# Settling speed and particle size from the loss in a horizontal laminar sampling tube

## 1. Problem and data

Nitrogen carries stainless-steel particles of one size through a straight horizontal tube of length $L$ = 2.0 m and inner diameter $d_t$ = 4.6 mm. One counter registers particles entering the tube, a second one particles leaving it. In run $i$ the volume flow is $Q_i$, taken at the pressure and temperature of the line, and both counters sample equal volumes of gas.

The readings are made for this exercise. Flows are rounded to one decimal, and counts are whole numbers.

| Run $i$ | $Q_i$ (cm³/s) | $N_i^{\rm in}$ | $N_i^{\rm out}$ |
|---|---|---|---|
| 1 | 4.0 | 10062 | 519 |
| 2 | 6.0 | 9913 | 2431 |
| 3 | 10.0 | 10108 | 4893 |
| 4 | 20.0 | 9954 | 6712 |
| 5 | 40.0 | 10021 | 8034 |

The apparatus has the following relative standard errors, independent of each other:

- length: $u_L$ = 0.2 %;
- tube diameter: $u_t$ = 1.0 %;
- calibration of the flow meter, common to all runs: $u_Q$ = 2.0 %;
- setting of the flow, independent from run to run: $u_q$ = 0.5 %.

**Wanted:** the settling speed $v_s$, the ratio $k$ of the outlet counter's efficiency to the inlet counter's, and the particle diameter $d_p$, each with its standard error.

## 2. Premises

1. The flow is steady, incompressible, laminar and fully developed along the whole tube. It has the Poiseuille profile with mean speed $U=4Q/(\pi d_t^2)$.
2. A particle is a point that moves with the gas along the axis and falls at the constant speed $v_s$. The model contains no particle inertia, Brownian motion, lift, electric or thermal force, and no interaction between particles.
3. The concentration is uniform over the inlet section. A particle that reaches the wall stays there.
4. The outlet counter samples the mixed outflow. The ratio $k$ is the same at all flows.
5. The source is steady during a run. The counts are taken in separate volumes of gas and are independent Poisson variables.

Errors are propagated to first order. Sections 3 to 6 take the flows at their readings; Section 7 adds the errors of the apparatus.

## 3. Forward model

### Trajectories

Let $x$ be the distance from the inlet along the axis. Let $y$ (horizontal) and $z$ (upward) be measured from the axis in units of the radius $d_t/2$. A particle keeps its $y$, so it stays in one vertical plane. In that plane the tube extends from $z=-h$ to $z=h$, with $h=\sqrt{1-y^2}$. The equations of motion are

$$\frac{dx}{dt}=2U\,(h^2-z^2),\qquad \frac{d_t}{2}\,\frac{dz}{dt}=-v_s .$$

Divide the first by the second and integrate from the entry height $z_0$ to the floor. The particle lands at

$$X=\frac{U d_t}{v_s}\,\Phi,\qquad \Phi=\int_{-h}^{z_0}(h^2-z^2)\,dz .$$

It is lost if $X\le L$, that is, if

$$\Phi\le\frac{4e}{3},\qquad e\equiv\frac{3v_sL}{4d_tU}. \tag{1}$$

Throughout, $e$ denotes this settling parameter.

### Lost flux

The particle flux through the inlet is the uniform concentration times the gas speed. Apart from a factor common to all planes, $\Phi$ is therefore also the flux per unit $y$ that enters below $z_0$. It rises monotonically from $0$ at $z_0=-h$ to $4h^3/3$ at $z_0=h$.

By (1), a plane with $h^3\le e$ loses its whole flux $4h^3/3$, and any other plane loses $4e/3$. The total entering flux is $\int_{-1}^{1}\tfrac43h^3\,dy=\pi/2$. The lost fraction is then

$$F(e)=\frac{8}{3\pi}\int_{-1}^{1}\min(h^3,e)\,dy . \tag{2}$$

For $e\ge1$ every plane has $h^3\le e$, so $F=1$: the loss is complete.

For $0\le e\le1$ the two cases meet at $|y|=s$, where $s=\sqrt{1-e^{2/3}}$. Put $y=\cos\varphi$ in the outer planes and $\theta=\arcsin e^{1/3}$, so that $\cos\theta=s$:

$$F=\frac{16}{3\pi}\left[es+\int_0^\theta\sin^4\varphi\,d\varphi\right],$$

$$\int_0^\theta\sin^4\varphi\,d\varphi=\frac{3\theta}{8}-\frac38\,e^{1/3}s-\frac14\,es .$$

Collecting terms gives

$$\boxed{F(e)=\frac{2}{\pi}\left[2es-e^{1/3}s+\arcsin e^{1/3}\right]},\qquad 0\le e\le1. \tag{3}$$

The penetration is $P=1-F$. In (2) the integrand has derivative $1$ with respect to $e$ for $|y|<s$ and derivative $0$ outside. With $P(1)=0$ it follows that

$$\frac{dP}{de}=-\frac{16s}{3\pi},\qquad P(e)=\frac{16}{3\pi}\int_e^1 s(e')\,de' . \tag{4}$$

Thus $P$ falls strictly from $1$ to $0$ as $e$ goes from $0$ to $1$.

### What the counts depend on

Inserting $U=4Q/(\pi d_t^2)$ in (1) gives

$$e=\frac{Q_c}{Q},\qquad Q_c=\frac{3\pi}{16}\,v_sLd_t . \tag{5}$$

$Q_c$ is the cut-off flow, at and below which no particle passes. The ratio of the mean counts in run $i$ is $kP(e_i)$, with $e_i=Q_c/Q_i$. The counts therefore carry information on two parameters, $Q_c$ and $k$. Since run 1 has a nonzero outlet count, $Q_c<Q_1$, and (3) applies to all five runs.

## 4. Sensitivity and uniqueness

Define the logarithmic sensitivity

$$S(e)=-\frac{d\ln P}{d\ln e}=\frac{16\,es}{3\pi P}. \tag{6}$$

**Claim:** $S$ increases strictly on $0<e<1$.

**Proof.** Insert the integral (4) in (6) and substitute $e'=e\tau$:

$$\frac1S=\int_1^{1/e}\frac{s(e\tau)}{s(e)}\,d\tau,\qquad \frac{s(e\tau)^2}{s(e)^2}=1-\left(\tau^{2/3}-1\right)\frac{e^{2/3}}{1-e^{2/3}} .$$

At fixed $\tau>1$ the positive integrand decreases as $e$ grows, and the upper limit decreases too. Hence $1/S$ decreases. ∎

Write $r_i=N_i^{\rm out}/N_i^{\rm in}$. One run cannot separate $k$ from $Q_c$, because a change of $P$ can be offset by a change of $k$. In the quotient of two runs $k$ cancels:

$$\frac{r_1}{r_5}=\frac{P(Q_c/Q_1)}{P(Q_c/Q_5)} . \tag{7}$$

The logarithm of the right side has the derivative $S(e_5)-S(e_1)$ with respect to $\ln Q_c$. This is negative because $e_5<e_1$. The right side thus falls strictly from $1$ at $Q_c=0$ to $0$ at $Q_c=Q_1$. Any observed quotient between $0$ and $1$ fixes one value of $Q_c$, and either run then fixes $k$.

For the data, (7) gives the first estimate $Q_c$ = 3.389 cm³/s.

## 5. Fit to all runs

### Weights

A Poisson count of mean $N$ has variance $N$, so to first order its logarithm has variance $1/N$. Estimate each mean by the count itself. The quantities $\ell_i=\ln r_i$ are then independent, with variances and weights

$$\sigma_i^2=\frac1{N_i^{\rm in}}+\frac1{N_i^{\rm out}},\qquad w_i=\frac1{\sigma_i^2}. \tag{8}$$

A bar denotes the weighted mean, $\bar f=\sum_i w_if_i/W$, with $W=\sum_i w_i$.

### Trial with equal counters

Set $k=1$ and solve $P(Q_c/Q_i)=r_i$ for each run separately.

| Run | $r_i$ | $\sigma_i$ | $Q_c$ for $k=1$ (cm³/s) |
|---|---|---|---|
| 1 | 0.0516 | 0.0450 | 3.42 |
| 2 | 0.2452 | 0.0226 | 3.56 |
| 3 | 0.4841 | 0.0174 | 3.67 |
| 4 | 0.6743 | 0.0158 | 4.34 |
| 5 | 0.8017 | 0.0150 | 5.08 |

The last column rises with the flow, whereas (5) requires a constant. By (6), ignoring $k$ shifts $\ln Q_c$ by $-(\ln k)/S(e_i)$ to first order. For $k<1$ the shift is positive and grows with the flow, since $S$ then decreases. The trend calls for fitting $k$ together with $Q_c$.

### Least squares

Take the parameters $\kappa=\ln k$ and $\xi=\ln(Q_c/Q_1)$, and minimise

$$\chi^2=\sum_i w_i\,(a_i-\kappa)^2,\qquad a_i(\xi)=\ell_i-\ln P(e_i).$$

The condition $\partial\chi^2/\partial\kappa=0$ gives $\kappa=\bar a$. By (6), $da_i/d\xi=S_i\equiv S(e_i)$, so the condition $\partial\chi^2/\partial\xi=0$ reads $\sum_i w_iS_i(a_i-\bar a)=0$. Equivalently,

$$\sum_i w_i\,(S_i-\bar S)\,a_i=0 . \tag{9}$$

This is one equation in the one unknown $\xi$. Its root next to the first estimate, with $\kappa=\bar a$ and (5), gives

- $Q_c$ = 3.391 cm³/s,
- $k$ = 0.921,
- $v_s=16Q_c/(3\pi Ld_t)$ = 0.626 mm/s.

No property of the steel or the nitrogen has entered these values.

| Run | $e_i$ | $F(e_i)$ | $S_i$ | $(a_i-\kappa)/\sigma_i$ |
|---|---|---|---|---|
| 1 | 0.848 | 0.945 | 8.40 | 0.26 |
| 2 | 0.565 | 0.728 | 1.99 | -0.89 |
| 3 | 0.339 | 0.483 | 0.797 | 0.88 |
| 4 | 0.170 | 0.260 | 0.324 | -0.72 |
| 5 | 0.085 | 0.135 | 0.150 | 0.43 |

For Gaussian errors and a model linearised in its two parameters, the minimum of $\chi^2$ follows the chi-squared distribution with $5-2=3$ degrees of freedom, of mean $3$ and standard deviation $\sqrt6$. The fit gives $\chi^2$ = 2.33, within one standard deviation of that mean.

The count ratios $r_i$ are plotted against $e_i=Q_c/Q_i$ for the fitted $Q_c$ = 3.391 cm³/s, together with the model $kP(e)$ for $k$ = 0.921 and the curve $P(e)$ for equal counters. The five runs follow $kP(e)$, which falls from $k$ at $e=0$ to zero at the cut-off $e=1$; run 1 lies farthest to the right. The gap between the two curves is widest at small $e$, so the unequal efficiencies show most clearly at high flow.

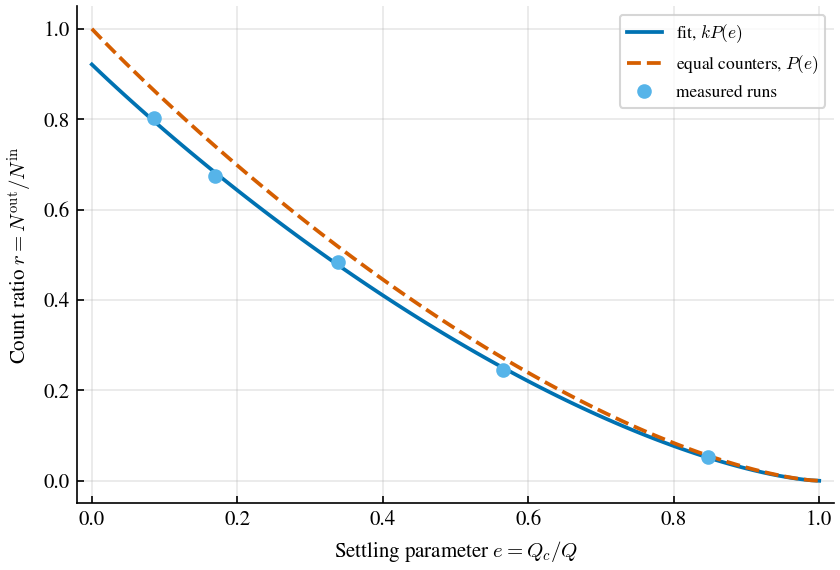

## 6. Propagation of the counting errors

Let data that lie on the model curve change by $\delta\ell_i$. The fitted parameters then change so as to minimise

$$\sum_i w_i\,(\delta\ell_i-\delta\kappa+S_i\,\delta\xi)^2 .$$

Setting the two derivatives to zero gives

$$\delta\xi=-\frac1D\sum_i w_i\,(S_i-\bar S)\,\delta\ell_i,\qquad \delta\kappa=\overline{\delta\ell}+\bar S\,\delta\xi, \tag{10}$$

where

$$D=\sum_i w_i\,(S_i-\bar S)^2 .$$

The counting errors obey $\langle\delta\ell_i\,\delta\ell_j\rangle=\delta_{ij}/w_i$, with angle brackets for the expectation. Three results follow:

- The variance of $\delta\xi$ is $D^{-2}\sum_i w_i(S_i-\bar S)^2=1/D$.
- The variance of $\overline{\delta\ell}$ is $W^{-2}\sum_i w_i=1/W$.
- Their covariance is proportional to $\sum_i w_i(S_i-\bar S)$, which vanishes.

Hence

$$\sigma_\xi^2=\frac1D,\qquad \sigma_\kappa^2=\frac1W+\frac{\bar S^2}{D},\qquad \operatorname{cov}(\kappa,\xi)=\frac{\bar S}{D}. \tag{11}$$

Since the parameters are logarithms, $\sigma_\xi$ and $\sigma_\kappa$ are the relative errors of $Q_c$ and $k$. With $W$ = 1.42 × 10⁴, $\bar S$ = 0.888 and $D$ = 3.39 × 10⁴, they are $\sigma_\xi$ = 0.54 % and $\sigma_\kappa$ = 0.97 %.

The correlation coefficient is 0.50. It is positive because a higher outlet efficiency offsets a larger settling loss. The fitted $\kappa$ lies 8.5 standard errors below zero, the value for equal counters.

By (11), the precision of $Q_c$ is set by the spread of the sensitivities over the runs. Run 1 has the smallest outlet count, yet it supplies 82 % of $D$. With runs 3 to 5 alone, at the same fitted $e_i$, the error $\sigma_\xi$ would be 3.5 %.

## 7. Errors of flow and geometry

Let the true flow in run $i$ be $Q_i(1+q_i)$. Then $\ln e_i$ changes by $-q_i$, and the datum changes by $\delta\ell_i=S_iq_i$. Keep the weights (8) and insert this in (10):

$$\delta\xi=-\sum_i c_iq_i,\qquad c_i=\frac{w_i\,(S_i-\bar S)\,S_i}{D},$$

$$\delta\kappa=\sum_i g_iq_i,\qquad g_i=\frac{w_iS_i}{W}-\bar S\,c_i .$$

Because $\sum_i w_i(S_i-\bar S)S_i=D$, the coefficients obey $\sum_i c_i=1$ and $\sum_i g_i=0$.

**Common error**, $q_i=q$. Then $\delta\xi=-q$ and $\delta\kappa=0$. A rescaling of all flows is absorbed by $Q_c$ in (5). It leaves the residuals unchanged, so $\chi^2$ cannot reveal it.

**Independent errors.** They add $u_q^2\sum_i c_i^2$ to the variance of $\xi$ and $u_q^2\sum_i g_i^2$ to that of $\kappa$. Here $\sum_i c_i^2$ = 0.858 and $\sum_i g_i^2$ = 0.352. With $c_1$ = 0.92, most of a setting error in run 1 passes into $Q_c$.

**Geometry.** $L$ and $d_t$ do not enter the fit. They enter through $v_s\propto Q_c/(Ld_t)$, each with exponent $-1$.

The relative standard errors of $v_s$ and $k$ are therefore given by

$$u_v^2=\frac1D+u_q^2\sum_i c_i^2+u_Q^2+u_L^2+u_t^2,\qquad u_k^2=\sigma_\kappa^2+u_q^2\sum_i g_i^2 . \tag{12}$$

| Source | Relative error of $v_s$ (%) |
|---|---|
| Counting | 0.54 |
| Flow setting | 0.46 |
| Flow calibration | 2.00 |
| Length | 0.20 |
| Tube diameter | 1.00 |
| Sum in quadrature, $u_v$ | 2.36 |

The flow calibration is the largest term. Multiplying all counts by a common factor multiplies $D$ by that factor and leaves the $c_i$ unchanged. As this factor grows, with the weights (8), $u_v$ therefore tends to 2.29 %.

## 8. From settling speed to diameter

Model the steel particles as spheres subject to Stokes drag, divided by a slip factor $1+b/d_p$. The following are assumed parameters of the model, with assumed, independent relative standard errors:

- particle density minus gas density: $\Delta\rho$ = 8000 kg/m³, $u_\rho$ = 3 %;
- gas viscosity: $\mu$ = 1.8 × 10⁻⁵ Pa s, $u_\mu$ = 2 %;
- length in the slip factor: $b$ = 160 nm, $u_b$ = 10 %.

The gravitational acceleration is given as $g$ = 9.81 m/s². Weight less buoyancy balances drag:

$$\frac{\pi}{6}\,d_p^3\,\Delta\rho\,g=\frac{3\pi\mu\,d_pv_s}{1+b/d_p}.$$

This is a quadratic equation for $d_p$, with one positive root:

$$d_p(d_p+b)=K\equiv\frac{18\mu v_s}{\Delta\rho\,g},\qquad d_p=\sqrt{K+\frac{b^2}{4}}-\frac b2 . \tag{13}$$

The model's diameter is $d_p$ = 1.53 µm.

Varying (13) gives $(2d_p+b)\,\delta d_p+d_p\,\delta b=\delta K$. Divide by $d_p(2d_p+b)$ and use the definition of $K$:

$$\frac{\delta d_p}{d_p}=\gamma\left(\frac{\delta v_s}{v_s}+\frac{\delta\mu}{\mu}-\frac{\delta\Delta\rho}{\Delta\rho}\right)-\beta\,\frac{\delta b}{b},$$

$$\gamma=\frac{d_p+b}{2d_p+b},\qquad \beta=\frac{b}{2d_p+b}.$$

Here $\gamma$ = 0.525 and $\beta$ = 0.0497. The relative standard error $u_d$ of the diameter follows from

$$u_d^2=\gamma^2\left(u_v^2+u_\mu^2+u_\rho^2\right)+\beta^2u_b^2 . \tag{14}$$

The measurement contributes $\gamma u_v$ = 1.2 %. The assumed parameters contribute more, 2.0 %. Together they give $u_d$ = 2.3 %.

At fixed $\mu$ and $b$, all pairs $(\Delta\rho,d_p)$ with the same product $\Delta\rho\,d_p(d_p+b)$ have the same $v_s$ and predict the same counts at every flow. Spheres with an assumed $\Delta\rho$ = 2000 kg/m³ and $d_p$ = 3.14 µm fit the data equally well. Further runs at other flows cannot separate size from density.

## 9. Bias from a spread of settling speeds

Now relax the premise of one size. Let the settling speeds of the entering particles have a number mean $v_m$ and a relative standard deviation $\omega$. Take the counter efficiencies as independent of size, and let every particle have $e<1$ in every run. The observed penetration is the average of $P$ over the distribution.

Differentiating (4) gives

$$\frac{d^2P}{de^2}=\frac{16}{9\pi\,e^{1/3}s}>0 .$$

So $P$ is convex. By Jensen's inequality the average penetration is at least the penetration at $v_m$. Since $P$ falls with $e$, inverting (3) for this average penetration at a single flow returns a speed no greater than $v_m$.

For the two-parameter fit, expand $P$ about the $e_i$ that belongs to $v_m$. The linear term averages to zero, and to second order in the spread

$$\delta\ell_i=\frac{\omega^2}{2}\,T_i,\qquad T=\frac{e^2}{P}\,\frac{d^2P}{de^2}=\frac{S\,e^{2/3}}{3s^2}.$$

Inserting this in (10) gives the relative shift of the fitted speed from $v_m$:

$$\delta\xi=-B\omega^2,\qquad B=\frac1{2D}\sum_i w_i\,(S_i-\bar S)\,T_i . \tag{15}$$

At the fitted $e_i$, $B$ = 1.36, so the fit underestimates $v_m$. Run 1, with $T_1$ = 24.0, supplies most of $B$. The run that contributes most to the precision also contributes most to this bias.

For an assumed spread $\omega$ = 0.05, (15) gives an underestimate of 0.34 %, smaller than the counting error $\sigma_\xi$. As a check, take noise-free data for two equally numerous populations with speeds $v_m(1\pm\omega)$, with $v_m$ set to the fitted speed. Solving (9) for these data gives an underestimate of 0.34 %.

## 10. Result and prediction

Under the premises of Section 2, for particles of one size and with the standard errors (12) and (14):

- $v_s$ = (0.626 ± 0.015) mm/s;
- $k$ = 0.921 ± 0.009;
- $d_p$ = (1.529 ± 0.035) µm, for the model spheres of Section 8.

Let the same line sample the same particles at a flow $Q_*$ = 16 cm³/s, read on the same meter. Then $e_*=Q_c/Q_*$ = 0.212, and (3) gives a lost fraction of 0.319. The inlet concentration is the outlet concentration times $1/P(e_*)$ = 1.468.

The length, the tube diameter and the parameters of Section 8 do not enter $e_*$ once $Q_c$ is fitted. The common calibration error cancels in the quotient $Q_c/Q_*$. What remains is the counting error, the setting errors of the five runs and the setting error of the new flow. By (6), the relative standard error of the correction factor is

$$u_*=S(e_*)\sqrt{\frac1D+u_q^2\left(1+\sum_i c_i^2\right)} .$$

With $S(e_*)$ = 0.424 this gives $u_*$ = 0.37 %, smaller than the relative errors of both $v_s$ and $d_p$.